## First passage out of a spherical domain

**Lecturer:** A walker starts at the centre of a sphere of radius $a$, and $\tau$ is the time at which it first reaches the surface. We want the distribution of $\tau$, its mean, and the chance of reaching the surface when the walker can be killed on the way. These are the premises for one particle of mass $m$.

1. Inside the sphere the Hamiltonian is $H=-D\nabla^2$ with $D=\hbar^2/2m$, and the walker density $p(\mathbf r,t)$ evolves under $e^{-tH}$, so that $\partial p/\partial t=D\nabla^2p$.
2. The surface absorbs: $p=0$ at $|\mathbf r|=a$.
3. When killing is switched on, it acts at a constant rate $U>0$, independent of the path.

**Student:** Your $D$ is an energy times a squared length. A diffusion constant should be a squared length over a time.

**Lecturer:** That depends on the unit of $t$. Here $tH$ is a pure number, so $t$ is an inverse energy, $Dt$ is a squared length, and the rate $U$ is an energy. To get a duration in seconds, take $\hbar t$.

**Student:** And why absorb anything? A free particle has no wall at radius $a$.

**Lecturer:** Absorption sorts the paths. The density $p$ with $p=0$ on the surface counts the paths that have not touched it up to time $t$. Its integral over the sphere is therefore the survival probability $S(t)=P(\tau>t)$, without killing.

### The survival probability

**Student:** Then solve the diffusion equation. But the start is a delta function, and the sphere has modes of every angular momentum.

**Lecturer:** The Laplacian with $p=0$ on the surface has a complete orthonormal set of real eigenfunctions $\phi_\nu$, with $-\nabla^2\phi_\nu=k_\nu^2\phi_\nu$. For a start at the centre,

$$p(\mathbf r,t)=\sum_\nu \phi_\nu(0)\,\phi_\nu(\mathbf r)\,e^{-Dk_\nu^2t}.$$

The radial factor of a mode with angular momentum $l$ is the spherical Bessel function $j_l(kr)$, which vanishes at $r=0$ for $l\ge1$. Those modes drop out through the factor $\phi_\nu(0)$, and the modes with $l=0$ remain.

For these, put $\phi=u(r)/r$. Since $\nabla^2(u/r)=u''/r$, the equation becomes $u''=-k^2u$. A finite $\phi(0)$ requires $u(0)=0$, and absorption requires $u(a)=0$. Hence $u\propto\sin k_nr$ with $k_n=n\pi/a$ and $n=1,2,\dots$ The normalised functions are

$$\phi_n(r)=\frac{\sin k_nr}{\sqrt{2\pi a}\;r},\qquad \phi_n(0)=\frac{k_n}{\sqrt{2\pi a}},$$

because $\int_0^a4\pi r^2\phi_n^2\,dr=\frac{2}{a}\int_0^a\sin^2k_nr\,dr=1$.

**Student:** To get $S$ you must integrate this over the sphere, term by term. Is that allowed?

**Lecturer:** For $t>0$ it is. From $|\sin k_nr|\le k_nr$ we have $|\phi_n(0)\phi_n(r)|\le k_n^2/(2\pi a)$, and $\sum_nk_n^2e^{-Dk_n^2t}$ converges. The sum over modes therefore converges uniformly in $r$. The remaining integral is done by parts:

$$\int_0^a r\sin k_nr\,dr=-\frac{a\cos k_na}{k_n}+\frac{\sin k_na}{k_n^2}=\frac{(-1)^{n+1}a}{k_n},$$

since $k_na=n\pi$. Each mode then contributes

$$\phi_n(0)\int_0^a4\pi r^2\phi_n\,dr=\frac{k_n}{2\pi a}\,4\pi\,\frac{(-1)^{n+1}a}{k_n}=2(-1)^{n+1},$$

and the survival probability is

$$\boxed{S(t)=2\sum_{n=1}^{\infty}(-1)^{n+1}e^{-n^2\pi^2Dt/a^2}\qquad(t>0)}$$

**Student:** Put $t=0$. I get $2-2+2-\dots$, and the walker should certainly be inside at the start.

**Lecturer:** The derivation used $t>0$, so the question is the limit $t\to0^+$. The killing problem will supply a second form of $S$ in which that limit can be read off.

### Reaching the surface under killing

**Lecturer:** With a constant rate $U$, the chance of escaping the killing for a duration $\tau$ is $e^{-U\tau}$. Averaging over paths, the probability of reaching the surface alive is $E[e^{-U\tau}]$. To find it, look for a function $w(r)$ with

$$D\nabla^2w=Uw,\qquad w(a)=1,\qquad w\ \text{finite at}\ r=0.$$

**Student:** Why should that equation have anything to do with the average?

**Lecturer:** Follow $f(\mathbf r,t)=e^{-Ut}w(\mathbf r)$ along a path. In a short time $\delta t$ each Cartesian displacement has mean zero and variance $2D\,\delta t$, and different components are uncorrelated. Expanding $f$ to first order in $\delta t$ and second order in the displacement, its expected change is

$$\left(\frac{\partial f}{\partial t}+D\nabla^2f\right)\delta t=e^{-Ut}\left(-Uw+D\nabla^2w\right)\delta t=0.$$

So the mean of $f$ stays constant if we stop at the earlier of $\tau$ and a fixed time $t$; this is Dynkin's formula for a smooth function on the closed ball:

$$w(0)=E\!\left[e^{-U\tau};\,\tau\le t\right]+E\!\left[e^{-Ut}w(\mathbf r_t);\,\tau>t\right].$$

The first term uses $w=1$ on the surface. As $w$ is bounded, the second term is at most a constant times $e^{-Ut}$ and vanishes for $t\to\infty$. What remains is $w(0)=E[e^{-U\tau}]$.

**Student:** Then I can finish it. With $w=v/r$ the equation is $v''=q^2v$, where $q=\sqrt{U/D}$. Finiteness at the centre gives $v\propto\sinh qr$, and the surface value fixes the factor:

$$w(r)=\frac{a\sinh qr}{r\sinh qa}.$$

**Lecturer:** Since $\sinh(qr)/r\to q$ at the centre,

$$\boxed{P_{\text{surface}}=E[e^{-U\tau}]=\frac{qa}{\sinh qa},\qquad q=\sqrt{\frac{U}{D}}}$$

### The limit of short times

**Student:** You owe me $S(0^+)=1$.

**Lecturer:** Let $F(t)=1-S(t)=P(\tau\le t)$. Exchanging the time integral with the average gives

$$\int_0^\infty e^{-Ut}F(t)\,dt=E\!\left[\int_\tau^\infty e^{-Ut}dt\right]=\frac{1}{U}\,\frac{qa}{\sinh qa}.$$

Now expand $1/\sinh x=2e^{-x}/(1-e^{-2x})=2\sum_{j\ge0}e^{-(2j+1)x}$ and use $q/U=1/\sqrt{DU}$:

$$\int_0^\infty e^{-Ut}F(t)\,dt=\frac{2a}{\sqrt D}\sum_{j=0}^\infty\frac{e^{-b_j\sqrt U}}{\sqrt U},\qquad b_j=\frac{(2j+1)a}{\sqrt D}.$$

Each term is a standard Laplace transform,

$$\int_0^\infty e^{-Ut}\,\frac{e^{-b^2/4t}}{\sqrt{\pi t}}\,dt=\frac{e^{-b\sqrt U}}{\sqrt U}.$$

All terms are positive, so sum and integral may be exchanged. Two functions continuous for $t>0$ with the same Laplace transform are equal, and therefore

$$S(t)=1-\frac{2a}{\sqrt{\pi Dt}}\sum_{j=0}^\infty\exp\!\left[-\frac{(2j+1)^2a^2}{4Dt}\right].$$

As $t\to0^+$ the exponentials overcome the factor $1/\sqrt t$, and $S\to1$.

### The mean exit time

**Student:** For the mean I would integrate $S$, because $\tau=\int_0^\infty\mathbf 1[\tau>t]\,dt$ gives $E[\tau]=\int_0^\infty S\,dt$. But you just admitted that the series is delicate at $t=0$.

**Lecturer:** Then start the integral at $\epsilon>0$:

$$\int_\epsilon^\infty S\,dt=\frac{2a^2}{\pi^2D}\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2D\epsilon/a^2}.$$

The terms are bounded by $1/n^2$ for every $\epsilon$, so the limit $\epsilon\to0$ may be taken inside the sum. With $\sum_{n\ge1}(-1)^{n+1}/n^2=\pi^2/12$,

$$\boxed{\bar t=E[\tau]=\frac{2a^2}{\pi^2D}\cdot\frac{\pi^2}{12}=\frac{a^2}{6D}}$$

**Student:** Does the killing formula agree?

**Lecturer:** As $U$ decreases to zero, $(1-e^{-U\tau})/U$ increases to $\tau$, so its average tends to $\bar t$. From $x/\sinh x=1-x^2/6+O(x^4)$ with $x^2=Ua^2/D$,

$$\lim_{U\to0}\frac1U\left(1-\frac{qa}{\sinh qa}\right)=\frac{a^2}{6D}.$$

The two routes give the same mean.

### Many particles

**Student:** One particle in a ball is a long way from a condensate. The atoms interact.

**Lecturer:** Take $N$ atoms as hard spheres of diameter $d$: the pair potential is infinite for separations below $d$ and zero otherwise, and there is no external potential. At a configuration with pair separations $r_{ij}>d$, draw a sphere of radius $a_i$ about the centre of each atom, with

$$a_i+a_j\le r_{ij}-d\qquad\text{for every pair.}$$

While each atom's centre stays inside its own sphere, the triangle inequality gives a separation larger than $r_{ij}-a_i-a_j\ge d$. No pair touches, so inside this product of spheres the Hamiltonian is $H=-\sum_iD_i\nabla_i^2$, with $D_i=\hbar^2/2m_i$.

**Student:** So the interaction is gone?

**Lecturer:** It is gone until the first atom reaches its surface, at time $T=\min_i\tau_i$. The interaction entered through the choice of the radii. The terms of $H$ commute and act on different coordinates, so the propagator with absorbing surfaces is a product of one-atom propagators and the $\tau_i$ are independent. The event $T>t$ means $\tau_i>t$ for every $i$, hence

$$\boxed{P(T>t)=\prod_{i=1}^NS_i(t)}$$

where $S_i$ is the survival probability with $a_i$ and $D_i$.

**Student:** Then the chances of reaching the surface under killing multiply too.

**Lecturer:** They do not. Let $U$ now be the killing rate of the whole configuration. From $1-e^{-UT}=U\int_0^Te^{-Ut}dt$, averaged over paths,

$$P_N=E[e^{-UT}]=1-U\int_0^\infty e^{-Ut}\prod_{i=1}^NS_i(t)\,dt.$$

Because $T\le\tau_i$, we have $e^{-UT}\ge e^{-U\tau_i}$. So $P_N$ is at least as large as each one-atom value $q_ia_i/\sinh q_ia_i$, with $q_i=\sqrt{U/D_i}$. Each of these values is below 1, so for $N\ge2$ their product is smaller than $P_N$. In the same way the mean exit time of the product domain,

$$E[T]=\int_0^\infty\prod_{i=1}^NS_i(t)\,dt,$$

is no longer than the shortest of the $a_i^2/6D_i$.

**Student:** Where would a killing rate come from, if the potential inside the domain is zero?

**Lecturer:** From the projector. For the full hard-sphere Hamiltonian, whose energies satisfy $E\ge0$,

$$U(H+U)^{-1}=U\int_0^\infty e^{-Ut}e^{-tH}\,dt.$$

The factor $e^{-Ut}$ is survival under killing at rate $U$. An eigenstate of energy $E$ is multiplied by $U/(U+E)$, which is largest for the lowest energy, so repeated application raises the weight of the ground state relative to every higher level, provided the starting state contains it. $P_N$ is the probability that a walker leaves the current product domain before its killing time.

### Sodium atoms in a dilute hard-sphere condensate

**Student:** Give me numbers for sodium.

**Lecturer:** We take a model of spinless bosons with the mass of a sodium atom, 22.99 amu. The hard-sphere diameter is assumed to be $d=$ 3 nm. Eight atoms sit on a simple cubic lattice of assumed spacing $b=$ 200 nm, in a periodic cubic cell of edge $2b$. The killing rate is assumed to be $U=$ 10⁻¹⁰ eV. With one atom per volume $b^3$, the density times $d^3$ is $(d/b)^3=$ 3.37 × 10⁻⁶, which is the sense in which the model is dilute.

**Student:** The nearest separation is $b$, periodic images included. With equal radii the condition is $2a\le b-d$.

**Lecturer:** We take the largest such radius, $a=(b-d)/2=$ 98.5 nm. The mass gives $D=$ 9.09 × 10⁻⁷ eV nm². For one atom the mean exit time is $\bar t=a^2/6D$, or $\hbar\bar t=$ 1.17 × 10⁻⁶ s.

**Student:** And the chance that nobody has left after a quarter of that time?

**Lecturer:** At $t=\bar t/4$ we have $Dt/a^2=1/24$. Both forms of the survival probability give $S=$ 0.9863 for one atom, and the product rule gives $S^8=$ 0.895 for all eight.

**Student:** So the first exit comes sooner than a single atom's.

**Lecturer:** On average, yes. Integrating $S^8$ over time gives $\hbar E[T]=$ 4.59 × 10⁻⁷ s, which is 0.392 of the one-atom mean.

The probability that no atom has left its sphere up to time $t$ is plotted against $t/\bar t$ for one atom and for all eight, with the same $a$ = 98.5 nm and the same $D$ for every atom. Both curves stay close to 1 at first, but the one for eight atoms falls much earlier. The vertical lines mark the two mean exit times.

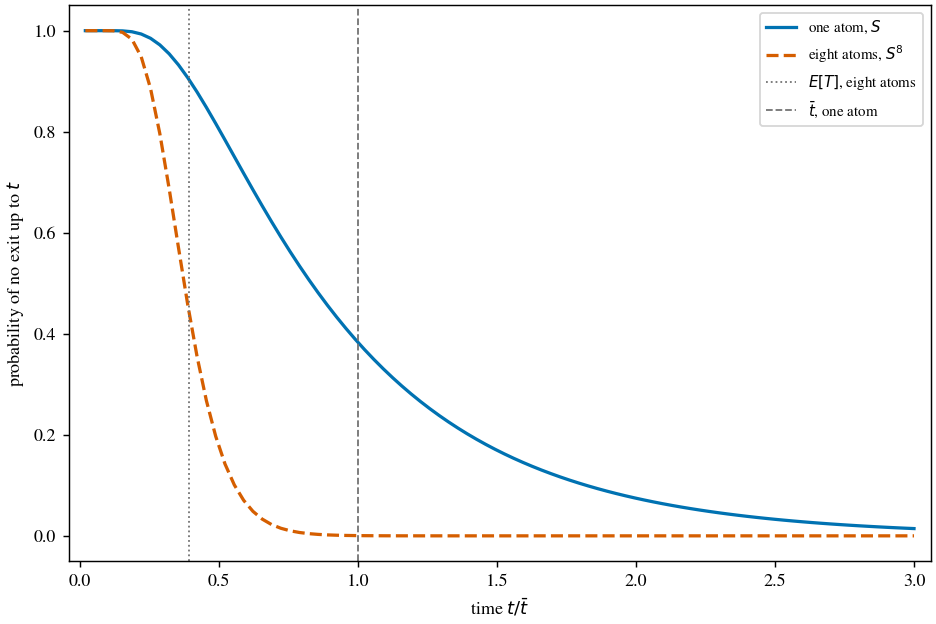

For the killing, $qa=a\sqrt{U/D}=$ 1.03. A single atom in its sphere reaches the surface with probability $qa/\sinh qa=$ 0.842. For the eight-atom domain with the same total rate $U$, the integral for $P_N$ gives 0.933. This is larger than the one-atom value because the first of eight exits leaves less time for killing.